# Output conductance added by a resistive body node

## 1. Premises and conventions

An n-channel bulk transistor has a drain, a gate, a source and an internal body node. The body node reaches a grounded substrate contact through a resistance $R_b$. The quantity sought is the real part of the output admittance at angular frequency $\omega=2\pi f$.

**P1. Small signals.** Each voltage and current is a constant bias value plus a small deviation, written in lower case. Terms beyond first order in the deviations are dropped.

**P2. One body node.** The body under the channel and under both junctions has a single potential, with deviation $v_b$.

**P3. Quasi-static channel.** The channel current $I_{ch}$ flows from drain to source and is an instantaneous function of $V_{GS}$, $V_{DS}$ and $V_{BS}$. Its derivatives at the bias point are

$$g_m=\frac{\partial I_{ch}}{\partial V_{GS}},\qquad g_{ds}=\frac{\partial I_{ch}}{\partial V_{DS}},\qquad g_{mb}=\frac{\partial I_{ch}}{\partial V_{BS}}. \tag{1}$$

Take $g_{ds}>0$ and $g_{mb}>0$: raising the drain or the body potential raises the current.

**P4. Capacitances.** Charge is stored on reciprocal two-terminal capacitors, whose positive values are fixed by the bias point and do not depend on frequency.

| Symbol | Connects |
|---|---|
| $C_d$ | drain and body |
| $C_s$ | source and body |
| $C_g$ | gate and body |
| $C_x$ | body and substrate contact |
| $C_0$ | drain and gate, plus drain and source |

**P5. Body conduction.** The resistance $R_b$ is independent of frequency. No conduction current enters the body from the drain, the source, the channel or the gate.

**P6. Terminations.** Gate and source are at ac ground, $v_g=v_s=0$. The drain is driven by a voltage $v_d$. These three terminals have no series impedance. A gate–source capacitance then has no signal voltage across it and drops out.

**Conventions.** A sinusoid is written $v(t)=\mathrm{Re}(\hat v\,e^{j\omega t})$, with $j^2=-1$ and $\hat v$ the complex peak amplitude. The drain current $i_d$ is positive into the drain. The output admittance is $Y=\hat i_d/\hat v_d$. The *added* admittance $\Delta Y$ is the difference between $Y$ and its value for $R_b=0$ at the same bias, and the added conductance is $\Delta G=\mathrm{Re}\,\Delta Y$.

## 2. Node equations

**Channel.** Expand $I_{ch}$ to first order (P1, P3):

$$i_{ch}=g_m(v_g-v_s)+g_{ds}(v_d-v_s)+g_{mb}(v_b-v_s).$$

With $v_g=v_s=0$ (P6) the gate term vanishes:

$$i_{ch}=g_{ds}v_d+g_{mb}v_b. \tag{2}$$

**Body node.** Apply Kirchhoff's current law. Current arrives through $C_d$. It leaves through $C_s$, $C_g$, $C_x$ and $R_b$, each of which has its far end at ac ground. The channel current does not enter the node (P5). Hence

$$C_d\frac{d(v_d-v_b)}{dt}=(C_s+C_g+C_x)\frac{dv_b}{dt}+\frac{v_b}{R_b}. \tag{3}$$

Define the total body capacitance, the coupling ratio and the body time constant:

$$C_t=C_d+C_s+C_g+C_x,\qquad k=\frac{C_d}{C_t},\qquad \tau=R_bC_t. \tag{4}$$

The total $C_t$ includes $C_d$, so $0<k<1$. Collect the terms in $v_b$ in (3), multiply by $R_b$ and use $R_bC_d=k\tau$:

$$\tau\frac{dv_b}{dt}+v_b=k\tau\frac{dv_d}{dt}. \tag{5}$$

The homogeneous solution of (5) is proportional to $e^{-t/\tau}$ and decays. A sinusoidal drive therefore leads to a unique sinusoidal steady state.

**Drain node.** The terminal current divides among the channel, $C_0$ and $C_d$. With (2),

$$i_d=g_{ds}v_d+g_{mb}v_b+C_0\frac{dv_d}{dt}+C_d\frac{d(v_d-v_b)}{dt}. \tag{6}$$

The body voltage appears twice in (6): it modulates the channel current, and it changes the voltage across $C_d$.

## 3. Body voltage

In the steady state $d/dt$ becomes $j\omega$. Introduce the reduced frequency $x=\omega\tau=\omega R_bC_t$. Equation (5) becomes $(1+jx)\hat v_b=jkx\,\hat v_d$, so the transfer ratio from drain to body is

$$H=\frac{\hat v_b}{\hat v_d}=k\,\frac{jx}{1+jx}. \tag{7}$$

Multiply numerator and denominator by $1-jx$:

$$H=k\,\frac{x^2+jx}{1+x^2},\qquad |H|=\frac{kx}{\sqrt{1+x^2}},\qquad \arg H=\frac{\pi}{2}-\arctan x. \tag{8}$$

Two limits follow.

- For $x\to0$, $H\simeq jkx=j\omega R_bC_d$. The current $j\omega C_d\hat v_d$ flows through $R_b$, and the body voltage leads the drain voltage by a quarter period.
- For $x\to\infty$, $H\to k$. The capacitors form a voltage divider, and the body follows the drain in phase.

The in-phase part $\mathrm{Re}\,H$ and the quadrature part $\mathrm{Im}\,H$ are both positive for $x>0$.

## 4. Output admittance

Write (6) for amplitudes, insert $\hat v_b=H\hat v_d$ and divide by $\hat v_d$:

$$Y=g_{ds}+j\omega(C_0+C_d)+(g_{mb}-j\omega C_d)H. \tag{9}$$

For $R_b=0$ one has $x=0$ and $H=0$. The first two terms of (9) are thus the admittance with a grounded body, and the last term is the added admittance:

$$\Delta Y=(g_{mb}-j\omega C_d)\,k\,\frac{x^2+jx}{1+x^2}. \tag{10}$$

Multiply out the complex factors:

$$(g_{mb}-j\omega C_d)(x^2+jx)=\left(g_{mb}x^2+\omega C_d\,x\right)+j\left(g_{mb}x-\omega C_d\,x^2\right).$$

The term $\omega C_d\,x$ is real and positive because $(-j)(j)=1$. The real part of (10) is

$$\Delta G=k\,\frac{\omega C_d\,x+g_{mb}x^2}{1+x^2}. \tag{11}$$

Restore the circuit elements. From (4), $kx=\omega R_bC_d$. The two terms of the numerator are therefore

$$k\,\omega C_d\,x=\omega^2C_d^2R_b,\qquad k\,g_{mb}x^2=\omega^2g_{mb}C_dR_b^2C_t.$$

Take out the common factor $\omega^2C_dR_b$.

**Result.** With gate and source at ac ground, $\mathrm{Re}\,Y=g_{ds}+\Delta G$, where

$$\boxed{\;\Delta G=\frac{\omega^2C_dR_b\,\left(C_d+g_{mb}R_bC_t\right)}{1+\omega^2R_b^2C_t^2}\;} \tag{12}$$

Equation (12) holds under P1–P6; no expansion in $\omega R_bC_t$ was made. It is positive for $\omega>0$ and $R_b>0$. It vanishes at $\omega=0$, so the static output characteristic, whose slope is $g_{ds}$, contains no information on it. The capacitance $C_0$ does not appear in it, since $C_0$ lies directly across the driven port.

## 5. Power balance: the two terms

A power balance identifies each term of (12) with one branch of the circuit. The period average of the product of two sinusoids $v$ and $i$ is $\tfrac12\mathrm{Re}(\hat i\,\hat v^*)$, where the star denotes the complex conjugate. The mean signal power entering the drain is then

$$P=\tfrac12\,|\hat v_d|^2\,\mathrm{Re}\,Y.$$

The gate, the source and the substrate contact have zero signal voltage and deliver no signal power. The signal voltages and currents obey Kirchhoff's laws, so by Tellegen's theorem $P$ equals the sum of the mean powers taken by the branches. A capacitor takes none, because its current is in quadrature with its voltage. The resistor and the channel remain.

**Resistor.** It takes $|\hat v_b|^2/(2R_b)$. Write this as $\tfrac12G_R|\hat v_d|^2$ and use (8):

$$G_R=\frac{|H|^2}{R_b}=\frac{k^2}{R_b}\,\frac{x^2}{1+x^2}=\frac{\omega^2C_d^2R_b}{1+x^2}. \tag{13}$$

**Channel.** By (2) it takes $\tfrac12\mathrm{Re}(\hat i_{ch}\hat v_d^*)=\tfrac12(g_{ds}+G_B)|\hat v_d|^2$, with

$$G_B=g_{mb}\,\mathrm{Re}\,H=k\,g_{mb}\,\frac{x^2}{1+x^2}=\frac{\omega^2g_{mb}C_dR_b^2C_t}{1+x^2}. \tag{14}$$

The sum $G_R+G_B$ reproduces (12). The first term of (12) is Joule loss in the body resistance. The second is channel current, driven through $g_{mb}$ by the part of the body voltage that is in phase with the drain voltage.

Both terms carry the same factor $x^2/(1+x^2)$, so their ratio is independent of frequency:

$$\frac{G_B}{G_R}=\frac{g_{mb}R_b}{k}. \tag{15}$$

The channel term is the larger when $R_b>k/g_{mb}$. Setting $g_{mb}=0$ in the circuit would lower $\Delta G$ by the factor $1+g_{mb}R_b/k$ at every frequency.

## 6. Dependence on frequency

Add (13) and (14), and define the corner frequency $f_b$ so that $x=f/f_b$:

$$\Delta G=G_\infty\frac{x^2}{1+x^2},\qquad G_\infty=k\,g_{mb}+\frac{k^2}{R_b},\qquad f_b=\frac{1}{2\pi R_bC_t}. \tag{16}$$

The derivative of $x^2/(1+x^2)$ is $2x/(1+x^2)^2$, which is positive. Hence $\Delta G$ rises monotonically with frequency.

- Below the corner, $\Delta G\simeq G_\infty x^2=\omega^2C_dR_b(C_d+g_{mb}\tau)$. This quadratic law exceeds (16) by the factor $1+x^2$.
- At $f=f_b$, $\Delta G=G_\infty/2$.
- Above the corner, $\Delta G$ approaches the plateau $G_\infty$ from below. The remaining gap is $G_\infty/(1+x^2)$.

The output conductance is twice its static value when $\Delta G=g_{ds}$. By (16) this requires $x^2(G_\infty-g_{ds})=g_{ds}$. A solution exists if $G_\infty>g_{ds}$, and the doubling frequency is then

$$f_2=f_b\sqrt{\frac{g_{ds}}{G_\infty-g_{ds}}}. \tag{17}$$

## 7. Equivalent network and output capacitance

Use $\omega C_d=kx/R_b$ and the form (7) of $H$ in the last term of (9):

$$\Delta Y=k\,g_{mb}\frac{jx}{1+jx}-\frac{k^2}{R_b}\,\frac{(jx)^2}{1+jx}.$$

Polynomial division gives

$$\frac{(jx)^2}{1+jx}=jx-\frac{jx}{1+jx}.$$

The two fractions $jx/(1+jx)$ combine with the coefficient $G_\infty$. The leftover term is $-jk^2x/R_b=-j\omega kC_d$. Therefore

$$Y=g_{ds}+j\omega\left[C_0+(1-k)C_d\right]+G_\infty\frac{j\omega\tau}{1+j\omega\tau}. \tag{18}$$

A resistor $R_e$ in series with a capacitor $C_e$ has the admittance $j\omega C_e/(1+j\omega R_eC_e)$. This equals the last term of (18) for

$$R_e=\frac{1}{G_\infty},\qquad C_e=G_\infty\tau=(k+g_{mb}R_b)\,C_d.$$

Seen from the drain, the transistor is thus three parallel branches: the conductance $g_{ds}$, the capacitance $C_0+(1-k)C_d$, and the series pair $R_e$, $C_e$. All element values are positive and independent of frequency.

Define the output capacitance as $C_{out}=\mathrm{Im}\,Y/\omega$. From (18),

$$C_{out}=C_0+(1-k)C_d+\frac{C_e}{1+x^2}=C_0+(1+g_{mb}R_b)\,C_d-\tau\,\Delta G. \tag{19}$$

The second form follows from $C_e/(1+x^2)=C_e-\tau\Delta G$. The capacitance falls from $C_0+(1+g_{mb}R_b)C_d$ at low frequency to $C_0+(1-k)C_d$ at high frequency. As the frequency rises at fixed circuit elements, the capacitance falls by $\tau$ times the rise in conductance.

**Step response.** Let $v_d$ jump from zero to $v_0$ at $t=0$, with $v_b=0$ beforehand. Integrate (5) across the jump. The undifferentiated term $v_b$ is bounded and contributes nothing, so the body voltage jumps to $kv_0$. Afterwards $v_d$ is constant and $v_b=kv_0e^{-t/\tau}$. Insert this in (6) and use $C_d/\tau=k/R_b$:

$$i_d(t)=\left(g_{ds}+G_\infty e^{-t/\tau}\right)v_0,\qquad t>0. \tag{20}$$

The plateau $G_\infty$ is the excess conductance just after the step, before the body has discharged through $R_b$.

## 8. Dependence on the body resistance

Hold the frequency, the capacitances and $g_{mb}$ fixed, so that $x$ is proportional to $R_b$. Write $b=\omega C_d$. Equation (11) reads $\Delta G=k(bx+g_{mb}x^2)/(1+x^2)$.

**Limits.** For $R_b\to0$, $\Delta G\simeq kbx=\omega^2C_d^2R_b$, which tends to zero. For $R_b\to\infty$, the resistor term (13) vanishes and $\Delta G\to k\,g_{mb}$. A floating body causes no Joule loss in the substrate, yet it adds output conductance through the channel.

**Maximum.** The quotient rule gives

$$\frac{d\,\Delta G}{dx}=k\,\frac{b+2g_{mb}x-bx^2}{(1+x^2)^2}. \tag{21}$$

The numerator is positive at $x=0$ and has one positive root $x_m$, beyond which it is negative. This root is therefore the maximum. At a stationary point a quotient equals the ratio of the derivatives of its numerator and denominator. The value there is $k(b+2g_{mb}x_m)/(2x_m)$, which equals $kbx_m/2$ because $b+2g_{mb}x_m=bx_m^2$. Hence

$$x_m=\frac{g_{mb}+\sqrt{g_{mb}^2+b^2}}{b},\qquad \Delta G_{max}=\frac{k}{2}\left(g_{mb}+\sqrt{g_{mb}^2+b^2}\right). \tag{22}$$

The maximum lies at $R_m=x_m/(\omega C_t)$. For $R_b>R_m$ the added conductance decreases toward $k\,g_{mb}$ and stays above it.

**Meeting a bound.** Require $\Delta G\le G_0$ for a chosen $G_0$ with $0<G_0<k\,g_{mb}$. Multiply by $1+x^2$ and collect powers of $x$:

$$(k\,g_{mb}-G_0)\,x^2+kb\,x-G_0\le0.$$

The leading coefficient is positive and the constant term is negative, so the quadratic has one positive root. The inequality holds from $x=0$ up to that root. Rationalise the root and divide by $\omega C_t$:

$$R_b\le R_0=\frac{1}{\omega C_t}\,\frac{2G_0}{kb+\sqrt{k^2b^2+4G_0\,(k\,g_{mb}-G_0)}}. \tag{23}$$

## 9. Body resistance of a distant contact

One further premise fixes $R_b$ and $C_x$.

**P7. Substrate geometry.** The body node is an equipotential hemisphere of radius $r_1$ set into the surface of a uniform substrate, of resistivity $\rho$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The contact is a concentric grounded hemispherical shell of radius $r_2>r_1$. The field is quasi-static, and neither conduction nor displacement current crosses the flat surface.

By symmetry the field $\hat E$ is radial. The total current $\hat i$, conduction plus displacement, is the same through every hemisphere of radius $r$ between the electrodes:

$$\hat i=2\pi r^2\left(\frac1\rho+j\omega\varepsilon\right)\hat E(r).$$

Integrate the field from $r_1$ to $r_2$:

$$\hat v_b=\frac{\hat i}{2\pi\,(1/\rho+j\omega\varepsilon)}\left(\frac1{r_1}-\frac1{r_2}\right).$$

The admittance $\hat i/\hat v_b$ has the form $1/R_b+j\omega C_x$ required by P4 and P5, with

$$R_b=\frac{\rho}{2\pi}\left(\frac1{r_1}-\frac1{r_2}\right),\qquad C_x=\frac{2\pi\varepsilon}{1/r_1-1/r_2}. \tag{24}$$

As the contact recedes, $R_b$ tends to $\rho/(2\pi r_1)$; at finite distance it is the fraction $1-r_1/r_2$ of this limit. At fixed $\rho$ and $r_1$, halving $R_b$ requires halving the bracket in (24), which moves the contact to the radius $2r_1r_2/(r_1+r_2)$. That radius is below $2r_1$, however distant the contact was at first. A change of $\rho$ scales $R_b$ and leaves $C_x$ unchanged, which is the variation treated in Section 8.

## 10. Numerical illustration: a 130 nm bulk transistor

Take a model transistor of gate length $L$ = 130 nm and total width $W$ = 100 µm, operated at 5 GHz. The parameters in the following table are assumed, and all results below belong to this model.

| Assumed parameter | Value |
|---|---|
| $g_{ds}/W$ | 0.04 mS/µm |
| $g_{mb}/W$ | 0.1 mS/µm |
| $C_d/W$ | 0.5 fF/µm |
| $C_s/W$ | 0.6 fF/µm |
| $C_0/W$ | 0.3 fF/µm |
| $C_g/(WL)$ | 1 fF/µm² |
| Resistivity $\rho$ | 1 Ω cm |
| Relative permittivity $\varepsilon_r$ | 12 |
| Body radius $r_1$ | 5 µm |
| Contact radius $r_2$ | 100 µm |

**Circuit elements.** Scaling with the device size gives $g_{ds}$ = 4 mS, $g_{mb}$ = 10 mS, $C_d$ = 50 fF, $C_s$ = 60 fF, $C_g$ = 13 fF and $C_0$ = 30 fF. Equation (24) gives $R_b$ = 302 Ω and $C_x$ = 3.51 fF. With the contact at infinity the resistance would be 318 Ω.

**Body node.** From (4), $C_t$ = 127 fF, $k$ = 0.395 and $\tau$ = 38.3 ps. From (16), the corner frequency is $f_b$ = 4.16 GHz and the plateau is $G_\infty$ = 4.47 mS. By (15) the channel term is 7.65 times the resistor term.

**At the operating frequency.** Here $x$ = 1.20. By (8) the body voltage has 0.304 times the amplitude of the drain voltage and leads it by 39.8 degrees. Equation (12) gives

$\Delta G$ = 2.64 mS,

made up of $G_R$ = 0.305 mS and $G_B$ = 2.34 mS. The output conductance is 6.64 mS, or 1.66 times its static value. The parallel output resistance $1/\mathrm{Re}\,Y$ drops from its static value of 250 Ω to 151 Ω.

**Across frequency.** Equations (12) and (19) give the following values.

| $f$ (GHz) | $x$ | $\Delta G$ (mS) | $\mathrm{Re}\,Y$ (mS) | $C_{out}$ (fF) |
|---|---|---|---|---|
| 0 | 0 | 0 | 4 | 231 |
| 1 | 0.240 | 0.244 | 4.24 | 222 |
| 2 | 0.481 | 0.839 | 4.84 | 199 |
| 5 | 1.20 | 2.64 | 6.64 | 130 |
| 10 | 2.40 | 3.81 | 7.81 | 85.5 |
| 20 | 4.81 | 4.28 | 8.28 | 67.3 |

Since $G_\infty>g_{ds}$, the doubling frequency (17) exists: $f_2$ = 12.2 GHz. The high-frequency limit of the output capacitance is 60.2 fF.

The added conductance $\Delta G$ is plotted against frequency together with its two terms (13) and (14), for $R_b$ = 302 Ω and the other circuit elements of the model. It reaches half of the plateau $G_\infty$ = 4.47 mS at the corner $f_b$ = 4.16 GHz and crosses $g_{ds}$ at $f_2$. Both terms rise with the same shape, and the channel term $G_B$ is 7.65 times the resistor term $G_R$ at every frequency.

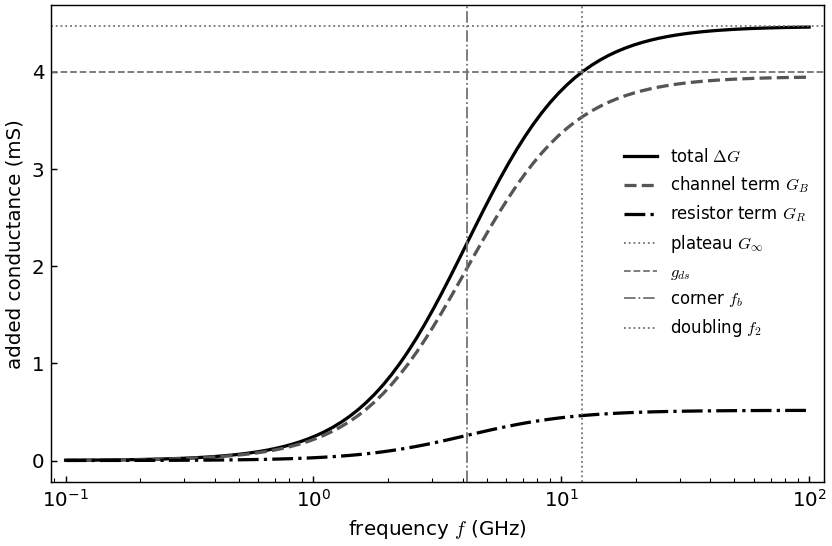

**Required body resistance.** At 5 GHz, (22) places the maximum, $\Delta G_{max}$ = 3.98 mS, at $R_m$ = 3220 Ω. The model's $R_b$ lies below $R_m$, so any reduction of $R_b$ lowers $\Delta G$. Choose the bound $G_0=g_{ds}/10$ = 0.400 mS. It is below $k\,g_{mb}$ = 3.95 mS, so (23) applies and gives $R_0$ = 65.3 Ω. With the geometry and the other assumed parameters unchanged, this corresponds to a resistivity of 0.216 Ω cm. Keeping the added conductance within a tenth of $g_{ds}$ at 5 GHz thus requires a body resistance smaller by a factor of at least 4.63.